Emitter h-parameter and its transparent and Auger limits

Dear colleague,

At a given carrier density at the edge of the base, the minority current that a power rectifier loses into a heavily doped emitter is set by one number, h. The seven problems below derive h, find its thin and thick limits, and apply it to a phosphorus-doped silicon cathode.

CONVENTIONS

One notation covers both emitters. N is the majority doping, m the minority density, D the minority diffusion constant, L the minority diffusion length and W the emitter thickness. In a p emitter the minority carriers are electrons, so D = Dn and N = N_A. In an n emitter they are holes, so D = Dp and N = N_D. The coordinate x runs from the junction edge of the emitter (x = 0) to its metal contact (x = W). J is the magnitude of the minority current density entering at x = 0, and q is the elementary charge.

The base beside the junction is neutral and strongly injected, so both carrier densities there equal p_L. The emitter is uniform, fully ionised and in low injection (m ≪ N). Drift of minority carriers in the emitter is left out of the model.

The apparent gap narrowing ΔEg is defined by the equilibrium product in the emitter:

m₀ N = nᵢ² G,  G = exp(ΔEg/kT).

Here nᵢ is the intrinsic density of the lightly doped base. With this definition ΔEg also contains the effect of majority-carrier degeneracy.

PROBLEM 1. The density at the emitter edge

Both quasi-Fermi levels are flat across the junction. Express the excess minority density Δm(0) = m(0) − m₀ through p_L.

Solution. Let ΔF be the separation of the two quasi-Fermi levels. The base carriers obey Boltzmann statistics, so their product is

p_L² = nᵢ² exp(ΔF/kT).

In the emitter, neutrality and low injection hold the majority density at N. This fixes the majority quasi-Fermi level relative to the bands. The nondegenerate minority density then grows by the full Boltzmann factor:

m(0) = m₀ exp(ΔF/kT) = m₀ p_L²/nᵢ².

Inserting m₀ = nᵢ² G/N and subtracting m₀ gives

Δm(0) = G (p_L² − nᵢ²)/N.

For p_L ≫ nᵢ, which is a premise from here on, this becomes

Δm(0) = G p_L²/N.

The square comes from the base, where both densities rise together. The factor 1/N comes from the emitter, where one of them is pinned.

PROBLEM 2. The h-parameter for an ohmic contact

Minority carriers recombine with a constant lifetime τ, and the contact holds them at equilibrium, Δm(W) = 0. Find J.

Solution. In steady state the continuity equation is

D d²Δm/dx² = Δm/τ,  L² = Dτ.

The solution that meets both boundary values is

Δm(x) = Δm(0) sinh((W − x)/L)/sinh(W/L).

The diffusion current at the entrance is −qD dΔm/dx at x = 0, so

J = q (D/L) coth(W/L) Δm(0).

With the result of Problem 1,

J = q h p_L²,  h = (D/(N L)) coth(W/L) exp(ΔEg/kT).

For a p emitter this reads Jn = q h p_L² with Dn, N_A and Ln. For an n emitter it gives the hole current Jp with Dp, N_D and Lp. The unit of h is cm⁴/s.

PROBLEM 3. Where the carriers go, and the transparent limit

What fraction of the injected carriers reaches the contact? What becomes of h when W ≪ L?

Solution. The current at the contact is −qD dΔm/dx at x = W, which equals q (D/L) Δm(0)/sinh(W/L). Dividing by the entrance current gives

fraction reaching the contact = 1/cosh(W/L).

The remainder, 1 − 1/cosh(W/L), recombines inside the emitter. For W ≪ L the fraction tends to 1: the carriers cross the layer and recombine at the metal. The emitter is then called transparent.

For small W/L, coth(W/L) tends to L/W. The diffusion length cancels:

h_T = D exp(ΔEg/kT)/(N W).

The ratio of the full result to this limit is

h/h_T = (W/L) coth(W/L) = 1 + (W/L)²/3 + …,

so the first correction is quadratic in W/L. At fixed D and ΔEg, the dopant dose N W controls the transparent emitter.

PROBLEM 4. The Auger limit

Recombination now proceeds solely by the Auger process in which two majority carriers and one minority carrier take part, with coefficient c. Thus c = c_p in a p emitter and c = c_n in an n emitter. Find h for any thickness, and then for W ≫ L.

Solution. The net rate vanishes in equilibrium. With the majority density held at N it is

rate = c N (N m − N m₀) = c N² Δm.

Hence

τ = 1/(c N²),  L = √(D/c)/N.

The prefactor of h becomes D/(N L) = √(D c). The doping has cancelled there, and it survives in the argument of the coth:

h = √(D c) exp(ΔEg/kT) coth u,  u = W/L = N W √(c/D).

For W ≫ L the coth tends to 1, and

h_A = √(D c) exp(ΔEg/kT).

A direct count of recombination events shows why N drops out. In a thick emitter the excess density decays as exp(−x/L), so the recombination per unit area is c N² Δm(0) L. The rate coefficient contributes N², the edge density contributes 1/N, and the diffusion length contributes another 1/N.

Doping can still act through D and ΔEg if these depend on N. The limit therefore has no explicit doping dependence, which is a weaker statement than having none.

PROBLEM 5. Choosing between the limits

(a) Bound h by h_T and h_A. (b) How does h respond to small changes of N, D and ΔEg at fixed W, c and T?

Solution. (a) From the two formulas, h_T = h_A/u. Also

coth u − 1 = 2/(exp(2u) − 1) < 1/u,

because exp(2u) − 1 > 2u for u > 0. Multiplying by h_A gives h < h_A + h_T.

For the lower bound, coth u > 1 gives h > h_A. The ratio h/h_T = u coth u starts at 1 for u → 0, and its derivative is

(sinh 2u − 2u)/(2 sinh² u) > 0.

So h > h_T as well, and together

max(h_A, h_T) < h < h_A + h_T.

Each limit used alone underestimates h, and the larger one is the better estimate. Its worst case lies at u = 1, where both limits coincide: coth u falls with u above that point, and u coth u rises with u below it. There the true h is coth 1 = 1.31 times the estimate.

(b) Let s = 2u/sinh 2u. This function falls from 1 in the transparent limit to 0 in the Auger limit. Differentiating ln h gives

d ln h = −s d ln N + ½(1 + s) d ln D + d(ΔEg)/kT.

The first term is the explicit doping dependence. A transparent emitter responds as 1/N and a thick Auger-limited one does not respond. The weight of D changes from 1 to ½, while gap narrowing enters with the same weight for every thickness.

PROBLEM 6. The phosphorus-doped silicon cathode

An n⁺ cathode has N_D = 10²⁰ cm⁻³ and c_n = 2.8 × 10⁻³¹ cm⁶/s at 300 K. Assume Dp = 2 cm²/s and an apparent gap narrowing ΔEg = 0.1 eV. Compare thicknesses of 1000 nm and 50 nm at the same base-edge density p_L = 10¹⁷ cm⁻³. Auger recombination is the sole bulk process in this model.

Solution. Holes are the minority carriers, and the process involves two electrons and one hole, so c_n is the coefficient required. The lifetime and diffusion length are

τ = 1/(c_n N_D²) = 0.357 ns,
Lp = √(Dp τ) = 267 nm.

The narrowing factor is G = 47.9. The Auger limit, common to both cathodes, is

h_A = √(Dp c_n) G = 3.58 × 10⁻¹⁴ cm⁴/s.

Thick cathode, W = 1000 nm:
  W/Lp = 3.74
  fraction of holes reaching the contact = 0.0474
  h_T = 9.57 × 10⁻¹⁵ cm⁴/s
  full h = 3.59 × 10⁻¹⁴ cm⁴/s
  Jp = q h p_L² = 57.4 A/cm²
  explicit doping exponent −s = −0.00842

Thin cathode, W = 50 nm:
  W/Lp = 0.187
  fraction of holes reaching the contact = 0.983
  h_T = 1.91 × 10⁻¹³ cm⁴/s
  full h = 1.94 × 10⁻¹³ cm⁴/s
  Jp = q h p_L² = 310 A/cm²
  explicit doping exponent −s = −0.977

The thick cathode lies within one percent of the Auger limit, and the thin one within two percent of the transparent limit. In both cases the larger limit is the right choice, as Problem 5 requires.

The full h follows the falling line of h_T in thin cathodes and levels off at h_A in thick ones, bending over around W = Lp, where the two limits cross. The plot shows h and both limits against the cathode thickness W, with N_D = 10²⁰ cm⁻³, c_n = 2.8 × 10⁻³¹ cm⁶/s, Dp = 2 cm²/s, ΔEg = 0.1 eV and T = 300 K held fixed.

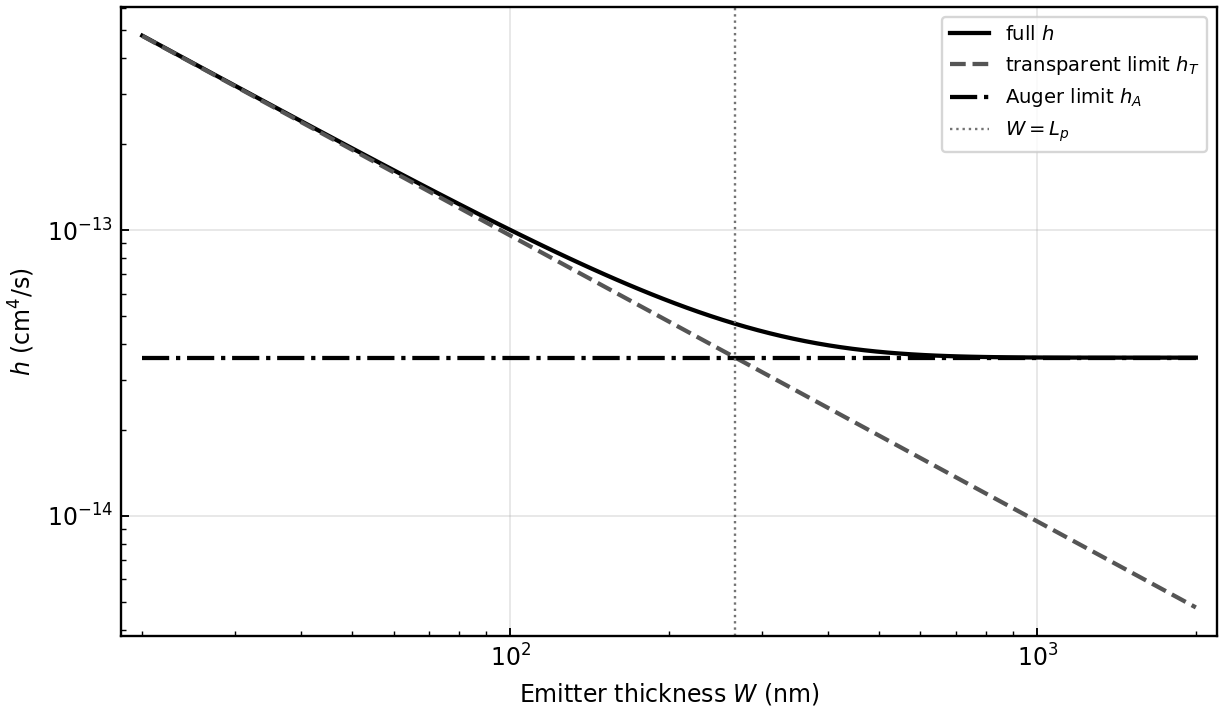

The low-injection premise can be checked with Problem 1. The hole density at the cathode edge is G p_L²/N_D = 4.79 × 10¹⁵ cm⁻³, less than a thousandth of N_D.

Since Dp and ΔEg are assumed, these values of h belong to the model cathode. The next problem replaces both assumptions by readings.

PROBLEM 7. Recovering Dp and ΔEg from two cathodes

Two cathodes have the doping, c_n, temperature and thicknesses of Problem 6, and they share the same unknown Dp and ΔEg. Suppose your readings are h = 4 × 10⁻¹⁴ cm⁴/s for the thick one and h = 2 × 10⁻¹³ cm⁴/s for the thin one. Find Dp and ΔEg.

Solution. Treat the thick reading as h_A, to be checked afterwards. The ratio r of the thin reading to the thick one is then coth(W/Lp), with W the thickness of the thin cathode. The narrowing factor has dropped out, and

Lp = W/artanh(1/r) = 247 nm.

The Auger relation Lp = √(Dp/c_n)/N_D turns this length into a diffusion constant:

Dp = c_n N_D² Lp² = 1.70 cm²/s.

The thick reading then supplies the narrowing:

ΔEg = kT ln(h_A/√(Dp c_n)) = 105 meV.

For the check, solve the full ratio, with the coth of the thick cathode retained, numerically for Lp. The result agrees with the closed form to better than one percent, so treating the thick cathode as Auger-limited was consistent.

The inferred values inherit any error in c_n. The readings fix Lp without reference to c_n, so Dp is proportional to c_n. The narrowing factor is

G = h_A/(c_n N_D Lp),

which is inversely proportional to c_n. Doubling c_n would double the inferred Dp and lower the inferred ΔEg by kT ln 2 = 17.9 meV. The two thicknesses thus separate diffusion from gap narrowing once c_n and N_D are known.